Exponential growth of a confined bubble in a heated microchannel

1. Result and conventions

An elongated vapour bubble fills a round channel of inner diameter D except for a liquid film on the wall. The wall delivers a uniform heat flux q to this film. Under the premises below, the film-covered length L of the bubble obeys

L(t) = L₀ exp(t/τ), τ = ρ_v h_fg D/(4q). (1)

Here t is the time, L₀ is the length at t = 0, ρ_v is the density of the saturated vapour and h_fg is the latent heat per unit mass. The flux q is the power per unit area of the inner channel wall, counted positive into the fluid. The coordinate z runs along the channel, and A = πD²/4 is its cross-sectional area. The length L excludes the two end caps.

The premises are these.

(a) The pressure in the vapour is uniform and constant. The vapour is saturated, so ρ_v and h_fg are constant as well.

(b) Liquid enters the film at the saturation enthalpy. All heat that the wall gives to the film evaporates liquid from it at the same axial position. Storage of sensible heat in the film, viscous heating and changes of kinetic energy are left out of the energy balance.

(c) The caps keep their shape and volume, and no net evaporation or condensation takes place on them.

(d) The film covers the whole wall along L. No part of it has dried out.

(e) The film occupies a vanishing share of the cross-section. Sections 2 and 3 use this premise; section 4 replaces it by a film of finite thickness.

2. From the heat flux to a growth law

The wall area under the film is that of a cylinder of diameter D and length L, namely πDL. The heat entering the film per unit time is therefore

Q = πDLq. (2)

At constant pressure, heat supplied equals the rise in enthalpy. Turning a mass dm of saturated liquid into saturated vapour raises the enthalpy by h_fg dm. With premise (b), the evaporation rate Γ, in mass per unit time, is

Γ = Q/h_fg = πDLq/h_fg. (3)

By premise (c), this is the whole gain of vapour mass. The vapour volume is V = AL + V_c, where V_c is the constant volume of the caps, and the vapour mass is ρ_v V. Since ρ_v, A and V_c are constant,

d(ρ_v V)/dt = ρ_v A dL/dt. (4)

Equating (3) and (4) gives

ρ_v (πD²/4) dL/dt = πDLq/h_fg. (5)

Division by ρ_v πD²/4 leaves

dL/dt = [4q/(ρ_v h_fg D)] L = L/τ. (6)

The factor 4/D in (6) is the ratio of wall area to channel volume, πDL/(πD²L/4). The growth rate is proportional to L because each new piece of bubble brings a new piece of evaporating film with it.

Equation (6) contains the length and not the position of the bubble. A common displacement of both caps changes neither the volume AL + V_c nor the heated area πDL, so the law also holds for a bubble carried along by the flow, as long as premises (a) to (e) are met.

3. Solution and direct consequences

To solve (6), differentiate the product L exp(−t/τ):

d[L exp(−t/τ)]/dt = (dL/dt − L/τ) exp(−t/τ) = 0. (7)

The product is constant and equals its initial value L₀. This gives (1) and shows that no other solution has the same initial length.

The length doubles when exp(t/τ) = 2, that is, after each interval

t₂ = τ ln 2. (8)

The time τ also has a direct energetic meaning. Vapour that fills a unit length of channel has taken up the latent heat ρ_v h_fg A, while a unit length of wall supplies the power πDq. Their quotient is

ρ_v h_fg A/(πDq) = ρ_v h_fg D/(4q) = τ. (9)

The same balance covers other straight channels. If the cross-section is A and the flux q enters through a film-covered heated perimeter P, then πD in (3) becomes P, and

τ = ρ_v h_fg A/(Pq). (10)

For a rectangular channel of width W and height H, heated equally through its floor and both side walls, A = WH and P = W + 2H. Hence τ = ρ_v h_fg WH/[(W + 2H)q].

If the flux is uniform along the wall but varies in time, (6) still holds at each instant. Dividing it by L and integrating from 0 to t gives

L(t) = L₀ exp{[4/(ρ_v h_fg D)] ∫₀ᵗ q(t′) dt′}. (11)

The growth factor then depends on the heat delivered per unit wall area up to time t, and not on the order in which it was delivered.

4. A film of finite thickness

Premise (e) is now dropped. Let s(z,t) be the cross-sectional area of the liquid film and ρ_l the density of the liquid, taken as constant. Three premises take the place of (e): the film does not flow along the wall; an advancing cap leaves a film of fixed thickness δ₀ behind it; and each cap either advances into liquid or stays in place. The initial film also has thickness δ₀.

The area of a fresh film is the difference between two circles:

s₀ = (π/4)[D² − (D − 2δ₀)²]. (12)

Define the two ratios

φ = s₀/A = 1 − (1 − 2δ₀/D)², r = ρ_v/ρ_l. (13)

Per unit length, the film loses mass at the rate πDq/h_fg. Since its mass per unit length is ρ_l s, its area falls at the constant rate

−∂s/∂t = πDq/(ρ_l h_fg) = rA/τ. (14)

The last form follows from A/τ = πDq/(ρ_v h_fg), which is (9) rearranged.

Let z₁ and z₂ be the ends of the film-covered region, so that L = z₂ − z₁. The vapour volume is

V = V_c + ∫ (A − s) dz, taken from z₁ to z₂. (15)

Its rate of change has two parts. Where a cap advances, new vapour space of area A − s₀ is added; a cap at rest adds none. Along the existing film, thinning opens further space at the rate given by (14). Together,

dV/dt = (A − s₀) dL/dt + (rA/τ)L. (16)

The vapour mass balance is unchanged: ρ_v dV/dt = Γ. With (3) and (9), this reads dV/dt = AL/τ. Inserting it into (16) and dividing by A yields

(1 − φ) dL/dt = (1 − r)L/τ. (17)

The growth is again exponential, now with the time constant

τ_f = τ(1 − φ)/(1 − r). (18)

The two corrections have opposite signs. The film narrows the vapour core, so a given vapour volume needs a greater length; this shortens the time constant through 1 − φ. Part of the new vapour fills the space left by the evaporated liquid instead of pushing a cap; this lengthens it through 1 − r.

5. Time to dryout

By (14), a film laid down with area s₀ vanishes after the time

t_d = s₀/(rA/τ) = φτ/r. (19)

The initial film is the oldest, so it is the first to vanish, at t = t_d. Equations (17) and (18) therefore hold for t < t_d.

Equation (19) also states how the limit of vanishing film thickness has to be taken. Let φ and r both tend to zero while φ/r stays fixed at a value above t/τ. Then τ_f tends to τ by (18), while the film still survives up to time t. This is the limit in which (1) and premise (d) hold together.

6. Pressure needed to move the liquid

Exponential growth accelerates the liquid ahead of the bubble. The pressure difference this requires follows from the momentum balance. Take the limit of section 5, hold the rear cap in place, and let the front cap push a liquid slug of length ℓ in a horizontal channel. Volume conservation then makes the mean slug speed U equal to dL/dt = L/τ.

The liquid is Newtonian with constant viscosity μ. Its flow is parallel to the axis, and the end regions of the slug are left out. With R = D/2, radial coordinate y and pressure gradient G = −∂p/∂z, the axial velocity u(y,t) satisfies

ρ_l ∂u/∂t = G + (μ/y) ∂(y ∂u/∂y)/∂y, u(R,t) = 0. (20)

Take the motion in which u and G both grow as exp(t/τ), so that ∂u/∂t = u/τ. The solution that is finite on the axis is

u = (Gτ/ρ_l)[1 − I₀(ky)/I₀(kR)], k² = ρ_l/(μτ), (21)

where I_n denotes the modified Bessel function of the first kind. To verify it, use (1/y) d[y dI₀(ky)/dy]/dy = k² I₀(ky). The viscous term in (20) becomes −G I₀(ky)/I₀(kR). Adding G gives ρ_l u/τ, which is the left side. At y = R the bracket in (21) vanishes, as the wall condition demands.

Write x = kR. The mean of I₀(ky) over the cross-section is 2I₁(x)/x, because the integral of ξI₀(ξ) is ξI₁(ξ). The recurrence I₀(x) − 2I₁(x)/x = I₂(x) then gives

U = (Gτ/ρ_l) I₂(x)/I₀(x). (22)

The pressure difference along the slug is Δp = Gℓ. Solving (22) for G and inserting U = L/τ gives

Δp = (ρ_l ℓL/τ²) I₀(x)/I₂(x), x = (D/2)√[ρ_l/(μτ)]. (23)

For x → 0 the ratio I₀/I₂ approaches 8/x², and (23) becomes Δp = 8μℓU/R², the law of Poiseuille. For x → ∞ the ratio approaches 1, and the inertial term ρ_l ℓU/τ remains.

The vapour pressure stays constant, as premise (a) demands, if the pressure at the far end of the slug falls by the same amount as Δp rises. If the far-end pressure is fixed instead, the vapour pressure must exceed its value for a slug at rest by Δp. Equation (23) then measures the departure from constant vapour pressure that the prescribed growth would demand.

7. Numerical illustration

The setting is FC-72 in a channel of diameter D = 200 µm. A model fluorocarbon liquid represents the coolant. Its properties are assumed round numbers, so the results below belong to the model:

vapour density ρ_v = 13 kg/m³ (assumed)
liquid density ρ_l = 1600 kg/m³ (assumed)
latent heat h_fg = 85 kJ/kg (assumed)
liquid viscosity μ = 0.5 mPa s (assumed)
fresh film thickness δ₀ = 5 µm (assumed)
slug length ℓ = 10 mm (assumed)
vapour pressure 100 kPa (assumed)

The wall flux is q = 1 W/cm², the initial length is L₀ = 1 mm, and the length is sought at t = 5 ms.

Equation (1) gives the time constant

τ = ρ_v h_fg D/(4q) = 5.53 ms.

The doubling time is τ ln 2 = 3.83 ms. At the chosen time the length is

L = L₀ exp(t/τ) = 2.47 mm,

and it increases at the rate L/τ = 0.447 m/s.

For the finite film, (13) gives φ = 0.0975 and r = 0.00813. Equation (18) then gives τ_f = 5.03 ms and a length of 2.70 mm at the same time. Since φ exceeds r, the finite film makes the bubble grow faster. By (19), the first dryout would come at t_d = 66.3 ms, later than the chosen time, so the film is still complete.

The step from τ in (1) to τ_f in (18) is shown here by the length L plotted against time t, with the model properties above and q = 1 W/cm², D = 200 µm, L₀ = 1 mm and, for the finite film, δ₀ = 5 µm held fixed. Both curves start from the same length; the one for the finite film rises faster, and the gap between them widens with time.

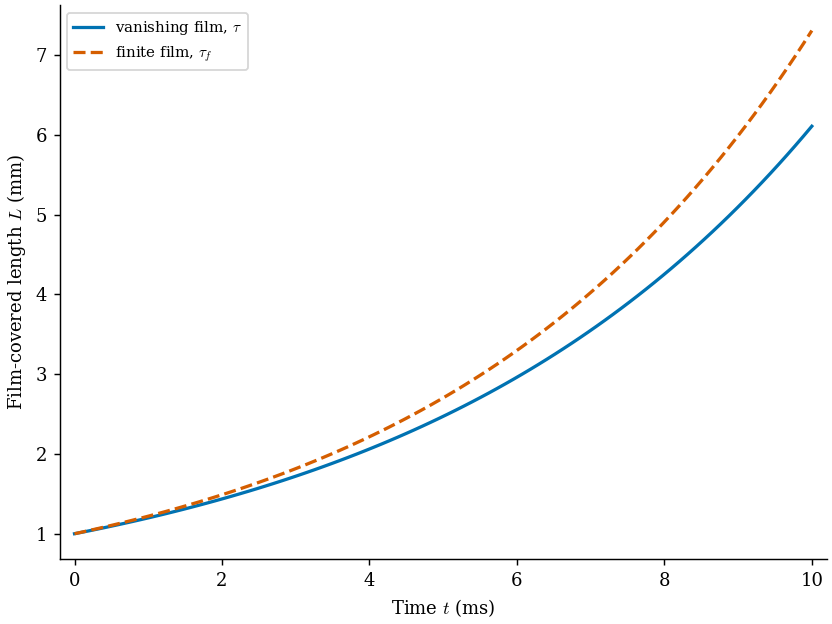

For the slug, x = 2.41, and (23) gives Δp = 3.47 kPa at the chosen time. This is 3.5 % of the assumed vapour pressure. In the limit of a vanishing film, the model bubble thus reaches a length of 2.47 mm after 5 ms.